# Gold in a silicon slab: U-shaped profile and square-root filling

**Conventions.** The slab has thickness $d$, and $x$ is measured from its mid-plane, so the surfaces lie at $x=\pm d/2$. Gold enters through both. $C_s$, $C_i$ and $C_I$ are the concentrations of substitutional gold, interstitial gold and silicon self-interstitials. The superscript "eq" marks equilibrium with the gold source and the free surfaces. Define

$$c=\frac{C_s}{C_s^{eq}},\qquad r=\frac{C_I^{eq}}{C_s^{eq}},\qquad D^*=\frac{D_I C_I^{eq}}{C_s^{eq}} .$$

**Premises.**

- Gold changes site by the kick-out reaction $\mathrm{Au}_i\rightleftharpoons \mathrm{Au}_s+I$, which is in local equilibrium.
- Interstitial gold is so fast that $C_i=C_i^{eq}$ throughout the slab.
- Substitutional gold is immobile, and $D_I$ is constant.
- Self-interstitials vanish at the surfaces alone. Vacancies and bulk sinks take no part.

## Problem 1. The transport equation

Find the equation for $c(x,t)$ when $r\ll c^2$.

**Solution.** The law of mass action reads

$$\frac{C_s C_I}{C_i}=\frac{C_s^{eq}C_I^{eq}}{C_i^{eq}} .$$

With $C_i=C_i^{eq}$ it gives $C_I=C_I^{eq}/c$.

Each kick-out event makes one $\mathrm{Au}_s$ and one $I$. With net reaction rate $\nu$,

$$\frac{\partial C_s}{\partial t}=\nu,\qquad \frac{\partial C_I}{\partial t}=D_I\frac{\partial^2 C_I}{\partial x^2}+\nu .$$

Subtract to remove $\nu$, then insert $C_I=C_I^{eq}/c$ and divide by $C_s^{eq}$:

$$\left(1+\frac{r}{c^2}\right)\frac{\partial c}{\partial t}=-D^*\frac{\partial^2}{\partial x^2}\frac1c .$$

For $r\ll c^2$ the bracket becomes 1:

$$\frac{\partial c}{\partial t}=-D^*\frac{\partial^2}{\partial x^2}\frac1c=\frac{\partial}{\partial x}\left(\frac{D^*}{c^2}\frac{\partial c}{\partial x}\right).$$

The effective diffusivity is $D^*/c^2$. It falls as gold accumulates, because $C_I$, whose gradient drives the outflow, is proportional to $1/c$.

## Problem 2. Separation of time and position

Well below saturation, $c_m=c(0,t)\ll1$. Reduce the equation to two ordinary ones and state the boundary conditions.

**Solution.** Put $c(x,t)=c_m(t)/h(x)$ with $h(0)=1$. Then $h=C_I(x,t)/C_I(0,t)$ is the self-interstitial profile scaled to its mid-plane value. Insertion gives

$$\frac{c_m}{D^*}\frac{dc_m}{dt}=-h\frac{d^2h}{dx^2}=K .$$

The left side depends on $t$ and the middle on $x$, so $K$ is a constant. It is positive because the slab fills.

Symmetry requires $h'(0)=0$. At the surfaces $C_I=C_I^{eq}$, that is $c=1$ and $h=c_m$. For $c_m\ll1$ this is replaced by $h(\pm d/2)=0$.

## Problem 3. The U-shaped profile

Solve for $h$ and find $K$.

**Solution.** Multiply $h''=-K/h$ by $h'$ and integrate from the mid-plane:

$$h'^2=-2K\ln h .$$

Set $h=e^{-u^2}$, with $u$ of the same sign as $x$. Since $h''<0$, $h$ falls away from the mid-plane, so

$$h'=-\sqrt{2K}\,u .$$

Direct differentiation gives $h'=-2u\,u'e^{-u^2}$. Equate the two:

$$e^{-u^2}\frac{du}{dx}=\sqrt{\frac K2}\quad\Rightarrow\quad \frac{\sqrt\pi}{2}\operatorname{erf}(u)=\sqrt{\frac K2}\,x .$$

At $x=d/2$, $h=0$ requires $u\to\infty$ and $\operatorname{erf}(u)\to1$. Hence

$$K=\frac{2\pi}{d^2},\qquad \operatorname{erf}(u)=\frac{2x}{d},\qquad C_s(x,t)=C_m(t)\,e^{u^2},$$

where $C_m=C_s^{eq}c_m$. The profile is lowest at the mid-plane and rises towards both surfaces: a U. Its shape $C_s/C_m$ does not depend on time.

## Problem 4. Square-root filling

Find $C_m(t)$ for a slab that is free of gold at $t=0$ and has $C_I=C_I^{eq}$ there.

**Solution.** The time equation is

$$\frac{d(c_m^2)}{dt}=2KD^*=\frac{4\pi D^*}{d^2} .$$

For the starting value, consider the mid-plane before any self-interstitials have left. Each new $\mathrm{Au}_s$ has added one $I$, so $C_s=C_I-C_I^{eq}$. With mass action this gives a starting level $c_0$ that obeys

$$c_0^2=r(1-c_0)<r .$$

The condition $r\ll c_m^2$ of Problem 1 therefore also ensures $c_0^2\ll c_m^2$, and the integration may start from zero:

$$\boxed{C_m=C_s^{eq}\,\frac{2}{d}\sqrt{\pi D^*t}}$$

Four times the anneal time doubles the mid-plane concentration. At fixed time, doubling $d$ halves it. The two conditions combine to $r\ll c_m^2\ll1$.

## Problem 5. The layer next to the surface

The condition $h(\pm d/2)=0$ makes the calculated $C_s$ diverge at the surfaces. How thick is the layer in which it exceeds $C_s^{eq}$?

**Solution.** The calculated profile reaches $C_s^{eq}$ where $c_me^{u^2}=1$, at $u_1=\sqrt{\ln(1/c_m)}$. The distance of this point from the nearer surface is

$$\delta=\frac d2-\frac d2\operatorname{erf}(u_1)=\frac d2\operatorname{erfc}\sqrt{\ln(1/c_m)} .$$

As $c_m\to0$, $\delta/d\to0$. Within $\delta$ of a surface the formula contradicts the boundary value $C_s=C_s^{eq}$, so the profile is to be used outside this layer.

## Problem 6. A 2 mm slab at 1100 °C

Gold diffuses from both sides into a silicon slab with $d=$ 2 mm at 1100 °C. The model takes these assumed parameters for that temperature:

- $C_s^{eq}=$ 10¹⁷ cm$^{-3}$
- $C_I^{eq}=$ 10¹³ cm$^{-3}$
- $D_I=$ 10⁻⁵ cm$^2$/s

Find (a) the profile after 15000 s and 60000 s, (b) whether the conditions hold, and (c) the time for a mid-plane concentration of 10¹⁶ cm$^{-3}$.

**Solution.** (a) The parameters give $D^*=$ 1.00 × 10⁻⁹ cm$^2$/s. The boxed formula gives the first row of the table. For the other rows, solve $\operatorname{erf}(u)=2x/d$ and multiply by $e^{u^2}$.

| $x$ (mm) | $e^{u^2}$ | $C_s$ after 15000 s (cm$^{-3}$) | $C_s$ after 60000 s (cm$^{-3}$) |
|---|---|---|---|
| 0 | 1 | 6.86 × 10¹⁵ | 1.37 × 10¹⁶ |
| 0.250 | 1.05 | 7.22 × 10¹⁵ | 1.44 × 10¹⁶ |
| 0.500 | 1.26 | 8.62 × 10¹⁵ | 1.72 × 10¹⁶ |
| 0.750 | 1.94 | 1.33 × 10¹⁶ | 2.66 × 10¹⁶ |
| 0.875 | 3.24 | 2.23 × 10¹⁶ | 4.45 × 10¹⁶ |

The values at $-x$ are the same. The later column is twice the earlier one, since the time is four times as long.

The plot below shows the calculated $C_s$ across the 2 mm slab after 15000 s and 60000 s, with the parameters listed above and without the surface layers of Problem 5. Both curves are lowest at the mid-plane and rise ever more steeply towards $C_s^{eq}$ near the surfaces. On the logarithmic scale they are the same U, shifted vertically, because the shape does not depend on time.

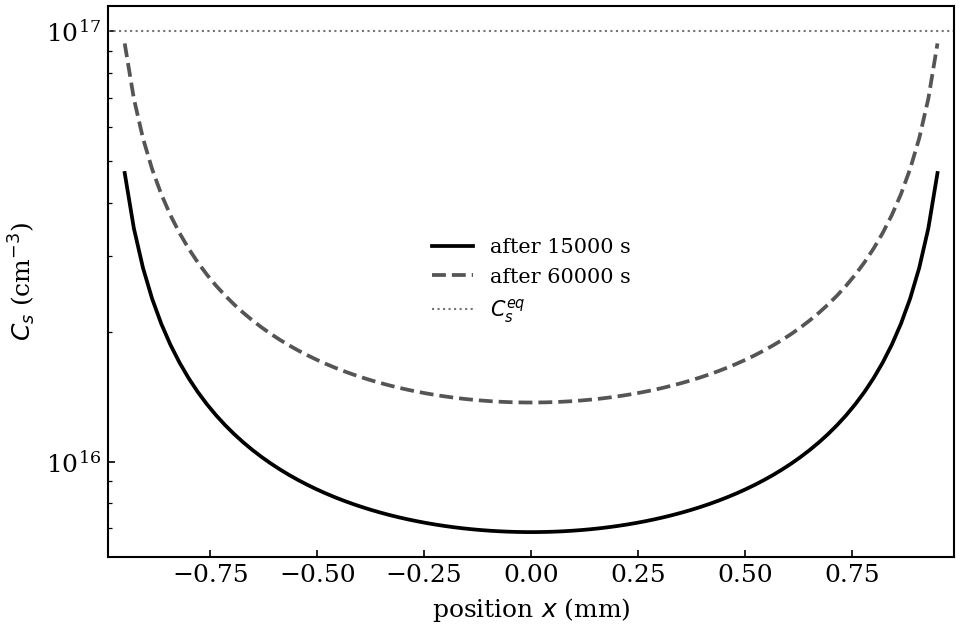

(b) The condition $r\ll c_m^2$ is most demanding at the earlier time, where $r/c_m^2=$ 0.0212. The condition $c_m\ll1$ is most demanding at the later time, where $c_m=$ 0.137. There the layer of Problem 5 has $\delta=$ 46.3 µm, a fraction 0.0463 of the half-thickness. All points in the table lie outside it.

At the later time the mid-plane self-interstitial concentration is $C_I/C_I^{eq}=1/c_m=$ 7.28. This supersaturation drives the outflow to the surfaces.

(c) Invert the boxed formula:

$$t=\frac{d^2}{4\pi D^*}\left(\frac{C_m}{C_s^{eq}}\right)^2 .$$

For $C_m=$ 10¹⁶ cm$^{-3}$ the model slab needs $t=$ 3.18 × 10⁴ s.